Dear Ines,

How does the superconducting transition temperature Tc of scandium respond when the metal is compressed, if spin fluctuations compete with the phonons? I answer for a model metal standing in for scandium at ambient pressure and under compression. It has one parabolic band, an on-site repulsion and an isotropic phonon attraction. The parameters below are assumed, so every temperature and ratio belongs to the model and not to the element.

THE RESULT WE NEED

Conventions: N is the density of states per spin and per atom, I is the energy in the repulsion I n↑n↓ on each atom, and J = IN. The metal is paramagnetic, J < 1, with Stoner factor S = 1/(1−J). The phonon coupling is λ, the spin-fluctuation coupling is s (often written λ_sf), and μ* is the Coulomb pseudopotential. Frequencies are measured as energies.

Exchange of spin fluctuations in the random-phase approximation (RPA) gives two electrons the static interaction

−(I²/2) χ(q) σ·σ′, with χ = χ₀/(1−Iχ₀).

In a singlet σ·σ′ = −3, so the interaction is repulsive, +(3/2)I²χ. In the self-energy the same electron emits and reabsorbs the fluctuation. There σ·σ = +3, the sign is opposite, and the electron becomes heavier, as it does with phonons. One coupling s therefore adds to the mass and subtracts from the pairing.

Now assume that phonons and spin fluctuations share one cutoff Ω, and use the isotropic Eliashberg equations at Tc with ωₙ = (2n+1)πk_BT.

Mass: for a coupling that is constant in a window centred on ωₙ, the positive frequencies ωₘ outnumber the negative ones by 2n+1. This gives Z = 1 + λ + s, which I use for all |ωₙ| < Ω.

Pairing: I replace the kernel by the constant λ − s − μ* for |ωₙ|, |ωₘ| < Ω, and by zero elsewhere. The gap is then constant below Ω, and

1 + λ + s = (λ − s − μ*) πk_BT Σ 1/|ωₘ|, summed over |ωₘ| < Ω.

For k_BT ≪ Ω the sum, including its factor πk_BT, is ln[2e^γ Ω/(πk_BT)], where γ is Euler's constant. With A = 1 + λ + s and K = λ − s − μ*,

k_BTc = (2e^γ/π) Ω exp(−A/K), for K > 0.

For K ≤ 0 this model has no singlet transition.

HOW s DEPENDS ON THE BAND

For a parabolic band χ₀(q) = N u(x), where x = q/(2k_F) and

u(x) = 1/2 + [(1−x²)/(4x)] ln[(1+x)/(1−x)], for 0 < x < 1.

Two points on the Fermi sphere separated by an angle θ have x² = (1−cos θ)/2. The average over the sphere is therefore an integral over x² from 0 to 1, and

s(J) = 3J² ∫₀¹ x dx u/(1−Ju).

Since u is positive, s increases with J. The denominator also grows when J is reduced, which gives a bound for quick estimates:

s(fJ) < f² s(J) for f < 1, and s(fJ) > f² s(J) for f > 1 (with fJ < 1).

THE STARTING POINT

At ambient pressure I assume J = 0.4, λ = 0.65, μ* = 0.13 and Ω = 25 meV. The integral gives s = 0.285, hence A = 1.94, K = 0.235 and Tc = 0.0859 K. Each change below starts from this state.

CHANGE 1: COMPRESSION ACTS ON THE SPIN CHANNEL

Compress to v = V/V₀ = 0.8. Keep the number of band electrons per atom, the band mass, I, λ, μ* and Ω fixed. What happens to Tc?

Reasoning. The Fermi energy scales as v^(−2/3), and the density of states per atom at fixed filling scales as its inverse. Thus N and J are multiplied by f = v^(2/3) = 0.862. Weaker spin fluctuations make the electrons lighter and the net attraction stronger: A falls and K rises. Both raise Tc.

For the size, use the bound. The new s lies below f² times the old one, that is, below 0.212. Putting this ceiling into A/K shows that Tc must rise by more than a factor of 9.08.

Calculation. The integral at J = 0.345 gives s = 0.198. Then A = 1.85, K = 0.322 and Tc = 1.05 K. The ratio to the ambient value is 12.3, above the bound as required.

CHANGE 2: THE PHONON COUPLING FOLLOWS N AS WELL

Make the same compression, but let λ be proportional to N, with the phonon-mediated interaction per pair of states held fixed. Now the attraction weakens too. Does Tc fall?

Reasoning. First suppose that λ and s dropped by the same amount δ. The difference λ − s would be unchanged, so K would stay where it was, while A would fall by 2δ. Tc would rise although the phonon coupling had become weaker. Equal losses therefore favour superconductivity.

The real losses need not be equal, so use the bound again. The phonon coupling becomes fλ = 0.560, and s is still below 0.212. With that ceiling A/K is already smaller than at ambient pressure, and Tc must rise by more than a factor of 1.14. The sign is settled before any new integral is done.

Calculation. With s = 0.198 from Change 1, A = 1.76 and K = 0.232. Tc becomes 0.168 K, which is 1.95 times the ambient value. The rise is smaller than in Change 1 because the whole gain in K has been lost: K ends below its ambient value, and the rise that remains comes from the smaller A.

Does it continue? Under strong compression s falls at least as fast as f², while λ falls as f. The spin channel runs out of repulsion to remove, and the loss of phonon attraction takes over. At v = 0.5 the couplings are λ = 0.409 and s = 0.0956, and Tc is 0.0917 K, below the value at v = 0.8. Since Tc at v = 0.8 exceeds its values at both v = 1 and v = 0.5, and the formula is continuous in v, Tc has a maximum between these two end volumes.

Tc keeps rising under compression when λ is fixed, but passes through a maximum and falls again when λ follows N. The curves show Tc on a logarithmic scale against v, starting at the right from the common ambient state with J = 0.4 and λ = 0.65. The number of band electrons per atom, the band mass, I, μ* = 0.13 and Ω = 25 meV are held fixed.

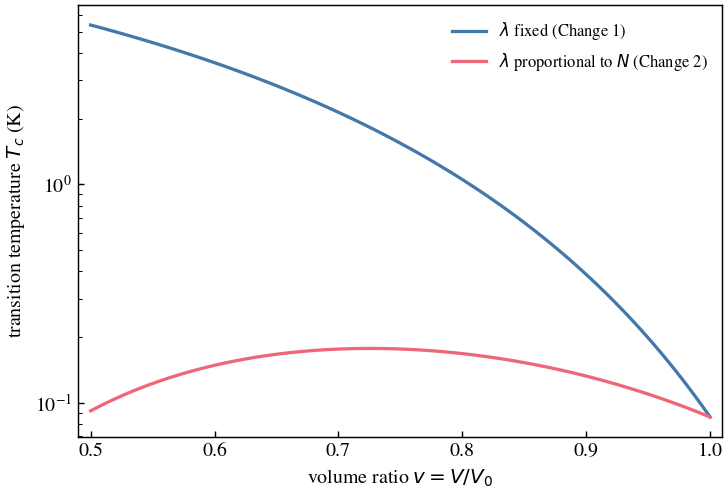

CHANGE 3: A HIGHER BOSON SCALE

Return to the ambient volume and multiply the common cutoff Ω by 1.1, with λ and s fixed. Is Tc multiplied by the same factor?

Reasoning. The prefactor says yes, but μ* depends on the cutoff. For a constant bare repulsion μ_C up to a fixed electronic energy W, the Morel–Anderson relation is

1/μ* = 1/μ_C + ln(W/Ω).

A higher Ω leaves less room between W and Ω for screening the repulsion in time, so μ* grows, with dμ*/d ln Ω = μ*². This reduces K. The two effects combine to

d ln Tc/d ln Ω = 1 − Aμ*²/K².

At the starting point this exponent is 0.406. It is positive but below 1, so Tc rises less than in proportion. The estimate is a gain of 3.9 percent.

Calculation. The relation gives μ* = 0.1316 at the new cutoff. The full formula then gives a gain of 3.8 percent. Spin fluctuations matter here too: a larger s raises A and lowers K, so it lowers the exponent.

CHANGE 4: A STRONGER ON-SITE REPULSION

Stay at the ambient volume and raise I, first until J = 0.45 and then until J = 0.55. Keep λ, μ* and Ω fixed. How much superconductivity is left?

Reasoning. A rises and K falls, so Tc drops. The bound now works from below: s grows by more than the square of J. At J = 0.45 this gives s > 0.361, and Tc must be less than 0.012 of its ambient value. At J = 0.55 it gives s > 0.540. The phonons can tolerate s up to λ − μ* = 0.520, so K is negative and the singlet transition has gone.

Calculation. At J = 0.45 the integral gives s = 0.386, and Tc is 0.0010 of its ambient value. At J = 0.55 it gives s = 0.667 and K = −0.147, which confirms the loss. Letting μ* grow with I would reduce K further and leave both signs unchanged.

WHERE THE LOGARITHM ENTERS

Near J = 1 the integral for s is dominated by long wavelengths, where u ≈ 1 − x²/3. With y = x²,

s ≈ (3/2) ∫₀¹ dy/(1−J+y/3) = (9/2) ln S + a bounded term.

So s grows as the logarithm of the Stoner factor, with slope ds/d ln S → 9/2. At our starting point S = 1.67 and the slope is 1.07, so the limiting law should not be used there. The full integral is needed. In the limit itself s grows without bound and exceeds any fixed λ − μ*. The model therefore loses its singlet transition before J reaches 1.

WHAT THIS MEANS FOR A PRESSURE RUN

A rise of Tc under compression does not by itself show that the phonon coupling has grown. In Change 2 it rises while λ falls, because the spin fluctuations lose strength as well. To separate the two causes within this model, you need J as a function of volume alongside Tc. The integral then fixes s, and for given Ω and μ* the Tc formula can be solved for λ:

λ = [1 + s + L(s + μ*)]/(L − 1), with L = ln[2e^γ Ω/(πk_BTc)] > 1.

Yours,
Tomas